# Solvent activity and osmotic pressure in a dilute solution

A dissolved substance lowers the chemical potential of its solvent. This guide finds that lowering to second order in the solute mole fractions, then turns it into an osmotic pressure and a vapour-pressure lowering. At each **Predict** prompt, write down your answer before reading on.

## 1. Premises and conventions

Component 1 is the solvent. Components $j=2,\dots,m$ are solutes that neither dissociate nor associate. Their mole fractions $x_j$ are the independent composition variables, and

$$X=\sum_{j\ge2}x_j,\qquad x_1=1-X .$$

All sums over $j$, $k$ and $l$ run over solutes. The symbol $O(X^n)$ denotes a term bounded by a constant times $X^n$ as $X\to0$.

**Activities.** At temperature $T$ and reference pressure $P$,

$$\mu_i=\mu_i^\circ+RT\ln a_i,\qquad a_i=\gamma_i x_i .$$

For the solvent, $\mu_1^\circ$ is the chemical potential of the pure liquid at the same $T$ and $P$, so $\gamma_1=1$ at $X=0$. For a solute, any composition-independent reference may be chosen.

**Smoothness.** Near $X=0$, each $\ln\gamma_j$ of a solute is a twice continuously differentiable function of the solute mole fractions, up to and including $X=0$. It therefore has the expansion

$$\ln\gamma_j=\ln\gamma_j^\infty+\sum_k\varepsilon_j^k x_k+O(X^2),\qquad
\varepsilon_j^k=\left.\frac{\partial\ln\gamma_j}{\partial x_k}\right|_{X=0}. \tag{1}$$

The derivative holds $T$, $P$ and the other solute fractions fixed, while $x_1$ takes up the change. The numbers $\varepsilon_j^k$ are the interaction parameters.

Further premises, about volumes and the vapour, are stated where they enter.

## 2. The interaction parameters are symmetric

**Predict:** Must the effect of solute $k$ on solute $j$ equal the effect of $j$ on $k$?

Let $n_i$ be the amounts and $n$ their sum. Since $\mu_j=\partial G/\partial n_j$, equality of the mixed second derivatives of the Gibbs energy gives

$$\frac{\partial\mu_j}{\partial n_k}=\frac{\partial\mu_k}{\partial n_j}.$$

Take $j\ne k$. From $x_j=n_j/n$ we have $n\,\partial\ln x_j/\partial n_k=-1$, and the same value results with $j$ and $k$ exchanged. The ideal parts therefore cancel from the equality, leaving

$$n\frac{\partial\ln\gamma_j}{\partial n_k}=n\frac{\partial\ln\gamma_k}{\partial n_j}.$$

To express the left side through mole fractions, use $n\,\partial x_l/\partial n_k=\delta_{lk}-x_l$:

$$n\frac{\partial\ln\gamma_j}{\partial n_k}=\sum_l\frac{\partial\ln\gamma_j}{\partial x_l}\,(\delta_{lk}-x_l)\;\longrightarrow\;\varepsilon_j^k\qquad(X\to0).$$

The right side tends to $\varepsilon_k^j$ in the same way. Hence

$$\varepsilon_j^k=\varepsilon_k^j .$$

So the answer is yes: the two effects are equal at infinite dilution.

## 3. From the solutes to the solvent

At constant $T$ and $P$ the Gibbs–Duhem equation reads $\sum_i x_i\,d\mu_i=0$, with the sum over all components. Insert $d\mu_i=RT(d\ln x_i+d\ln\gamma_i)$. The ideal part vanishes because

$$\sum_i x_i\,d\ln x_i=\sum_i dx_i=d(1)=0 .$$

What remains is

$$x_1\,d\ln\gamma_1=-\sum_j x_j\,d\ln\gamma_j. \tag{2}$$

**Predict:** The solute coefficients in (1) change at first order in composition. At what order does $\ln\gamma_1$ first depart from zero?

Each change on the right of (2) is multiplied by a small factor $x_j$. This raises the order by one, so the answer is second order. To find the coefficient, go from pure solvent to the final composition along a straight path. At path parameter $\lambda$, running from 0 to 1, the solute fractions are $\lambda x_j$ and the solvent fraction is $1-\lambda X$. Equation (2) becomes

$$\frac{d\ln\gamma_1}{d\lambda}=-\frac{\lambda}{1-\lambda X}\sum_j x_j\frac{d\ln\gamma_j}{d\lambda}.$$

By the chain rule and the smoothness premise,

$$\frac{d\ln\gamma_j}{d\lambda}=\sum_k\varepsilon_j^k x_k+O(\lambda X^2).$$

The constant $\ln\gamma_j^\infty$ has dropped out, so the choice of solute reference does not affect the result. Also $1/(1-\lambda X)=1+O(\lambda X)$. Multiplying out,

$$\frac{d\ln\gamma_1}{d\lambda}=-\lambda\sum_{j,k}\varepsilon_j^k x_jx_k+O(\lambda^2X^3).$$

**Predict:** Which numerical factor does the integration supply?

The double sum contains the final composition and is constant along the path. The remaining integral is $\int_0^1\lambda\,d\lambda=\tfrac12$. With $\ln\gamma_1=0$ at $\lambda=0$,

$$\boxed{\ln\gamma_1=-\frac12\sum_{j,k}\varepsilon_j^k x_jx_k+O(X^3)} \tag{3}$$

For a single solute with $x_2=x$ and $\varepsilon_2^2=\varepsilon$, this is $\ln\gamma_1=-\tfrac12\varepsilon x^2+O(x^3)$. A positive $\varepsilon$ means that added solute raises its own activity coefficient. The solvent's coefficient then falls below one at second order. A negative $\varepsilon$ reverses both changes.

## 4. The solvent activity

The activity contains the mole fraction as well as the activity coefficient:

$$-\ln a_1=-\ln(1-X)-\ln\gamma_1 .$$

**Predict:** If every $\varepsilon_j^k$ is zero, is $-\ln a_1$ linear in $X$ through second order?

The logarithm has its own quadratic term,

$$-\ln(1-X)=X+\tfrac12X^2+O(X^3),$$

so the answer is no. Since $X^2=\sum_{j,k}x_jx_k$, this term combines with (3):

$$-\ln a_1=X+\frac12\sum_{j,k}(1+\varepsilon_j^k)\,x_jx_k+O(X^3). \tag{4}$$

For one solute,

$$\boxed{-\ln a_1=x+\frac{1+\varepsilon}{2}\,x^2+O(x^3)} \tag{5}$$

The first-order term counts solute without regard to its identity. Interactions enter at second order. If $\varepsilon=-1$, they cancel the quadratic term of the logarithm.

## 5. The osmotic pressure

Pure solvent at pressure $P$ is separated from the solution by a rigid membrane that passes component 1 and blocks the solutes. Both sides have temperature $T$.

**Predict:** Which side needs the higher pressure for equilibrium?

By (5), the solvent in a sufficiently dilute solution has the lower chemical potential when both sides are at $P$. Its chemical potential rises with pressure at the rate $\partial\mu_1/\partial P=\bar V_1$, the partial molar volume, which is taken as positive here. The solution therefore needs the higher pressure, $P+\Pi$. Equilibrium of the solvent requires

$$\mu_1^\circ(T,P)=\mu_1^\circ(T,P)+RT\ln a_1+\int_P^{P+\Pi}\bar V_1\,dP' .$$

Now add the premise that $\bar V_1$ does not depend on pressure over this interval. The integral is then $\Pi\bar V_1$, and

$$\Pi\bar V_1=-RT\ln a_1. \tag{6}$$

The volume in (6) belongs to the solvent in the solution. To replace it by the molar volume $V_1$ of the pure solvent, take the partial molar volumes of the solutes to be continuously differentiable in composition down to $X=0$. The Gibbs–Duhem equation for volume at fixed $T$ and $P$ is

$$x_1\,d\bar V_1=-\sum_jx_j\,d\bar V_j .$$

On the straight path of Section 3, each $d\bar V_j/d\lambda$ is $O(X)$ and is multiplied by $\lambda x_j$. Integration gives

$$\bar V_1=V_1+O(X^2).$$

Equation (6) shows that $\Pi=O(X)$. The replacement thus changes $\Pi\bar V_1$ by $O(X^3)$, beyond the order kept. For one solute,

$$\boxed{\Pi V_1=RT\left[x+\frac{1+\varepsilon}{2}\,x^2\right]+O(x^3)} \tag{7}$$

For several solutes, the bracket is replaced by the first two terms of (4).

## 6. The vapour-pressure lowering

Let the liquid be in contact with an ideal gas mixture at total pressure $P$. An inert gas, insoluble in the liquid, makes up the total, so the pure solvent and the solution can be compared at the same $T$ and $P$. Let $p^0$ be the partial pressure of component 1 over the pure solvent, and $p_1$ its partial pressure over the solution.

In the ideal gas mixture, the chemical potential of component 1 is a function of $T$ plus $RT$ times the logarithm of its partial pressure. Equate it to the liquid value for the solution, do the same for the pure solvent, and subtract:

$$RT\ln\frac{p_1}{p^0}=RT\ln a_1,\qquad\text{so}\qquad p_1=a_1p^0 .$$

**Predict:** Will the quadratic coefficient in $p^0-p_1$ be $(1+\varepsilon)/2$, as in the osmotic pressure?

The vapour responds to $a_1$ itself, whereas the osmotic pressure responds to its logarithm. From $a_1=(1-x)\gamma_1$ and (3),

$$a_1=(1-x)\left(1-\tfrac12\varepsilon x^2\right)+O(x^3)=1-x-\tfrac12\varepsilon x^2+O(x^3).$$

Therefore

$$\boxed{p^0-p_1=p^0\left[x+\frac{\varepsilon}{2}\,x^2\right]+O(x^3)} \tag{8}$$

The coefficient is $\varepsilon/2$. To first order the lowering is $xp^0$.

This is a lowering of the solvent's *partial* pressure. If the solute is volatile, the same equilibrium argument makes its partial pressure proportional to $\gamma_2x$, hence equal to $Kx+O(x^2)$ with a positive constant $K$. The two partial pressures then add up to

$$p_1+p_2=p^0+(K-p^0)x+O(x^2).$$

Their sum falls at first order if $K<p^0$ and rises if $K>p^0$.

## 7. Numerical illustration: cyclohexane dissolved in benzene

Benzene is component 1 and cyclohexane is component 2. The solution has $x=$ 0.05 at 300 K. The following parameters are assumed, and the results belong to the model they define:

- molar volume of liquid benzene, $V_1=$ 90 cm³/mol, independent of pressure;
- partial pressure of benzene over the pure liquid, $p^0=$ 14 kPa;
- molar excess Gibbs energy $G^{\mathrm E}=RT\,w\,x_1x_2$, with $w=$ 0.4 independent of pressure.

**Find the interaction parameter.** For amounts $n_1$ and $n_2$, the total excess Gibbs energy divided by $RT$ is $w\,n_1n_2/(n_1+n_2)$. Its derivatives with respect to $n_1$ and $n_2$ are the logarithms of the activity coefficients:

$$\ln\gamma_1=wx^2,\qquad \ln\gamma_2=w(1-x)^2 .$$

The slope of $\ln\gamma_2$ at $x=0$ is $\varepsilon=-2w$, here −0.800. Equation (3) then gives $\ln\gamma_1=wx^2$, in agreement with the direct derivative.

**Predict:** Is the second-order correction positive or negative for the osmotic pressure? And for the lowering of benzene's partial pressure?

The osmotic correction has the sign of $1+\varepsilon$, which is 0.200 and positive. The vapour correction has the sign of $\varepsilon$ and is negative.

**Evaluate.** The model also permits a calculation without truncation. Because $w$ is independent of pressure, the excess volume is zero and $\bar V_1=V_1$. Equation (6) and $p_1=a_1p^0$ become

$$\Pi=\frac{RT}{V_1}\left[-\ln(1-x)-wx^2\right],\qquad
p^0-p_1=p^0\left[1-(1-x)e^{wx^2}\right].$$

| Calculation | $\Pi$ / MPa | $(p^0-p_1)$ / kPa |
|---|---:|---:|
| First order | 1.3857 | 0.70000 |
| Second order, (7) and (8) | 1.3927 | 0.68600 |
| Without truncation | 1.3939 | 0.68669 |

In both columns the second-order value lies closer to the untruncated one than the first-order value does. For this model solution, the second-order osmotic pressure is 1.393 MPa, and the second-order lowering of benzene's partial pressure is 0.686 kPa.

The ratio of each quantity to its first-order value, $\Pi V_1/(RTx)$ for the osmotic pressure and $(p^0-p_1)/(p^0x)$ for the lowering of benzene's partial pressure, is plotted against the mole fraction $x$ of cyclohexane at fixed $w=$ 0.4. The osmotic ratio rises above 1 and the vapour ratio falls below it, in accordance with the signs of $1+\varepsilon$ and $\varepsilon$. In both cases the second-order line follows the untruncated curve at small $x$ and drops below it as $x$ grows.

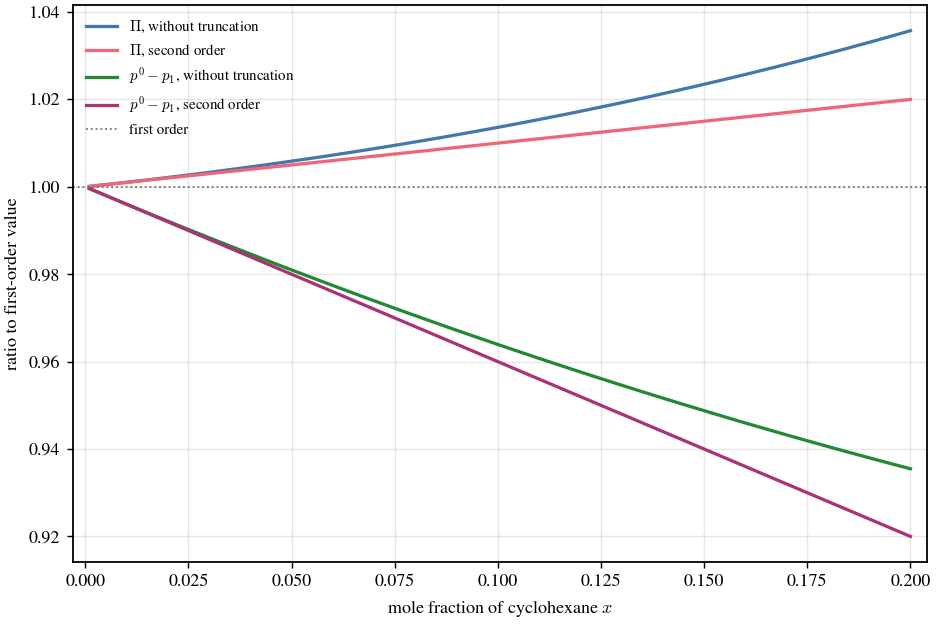

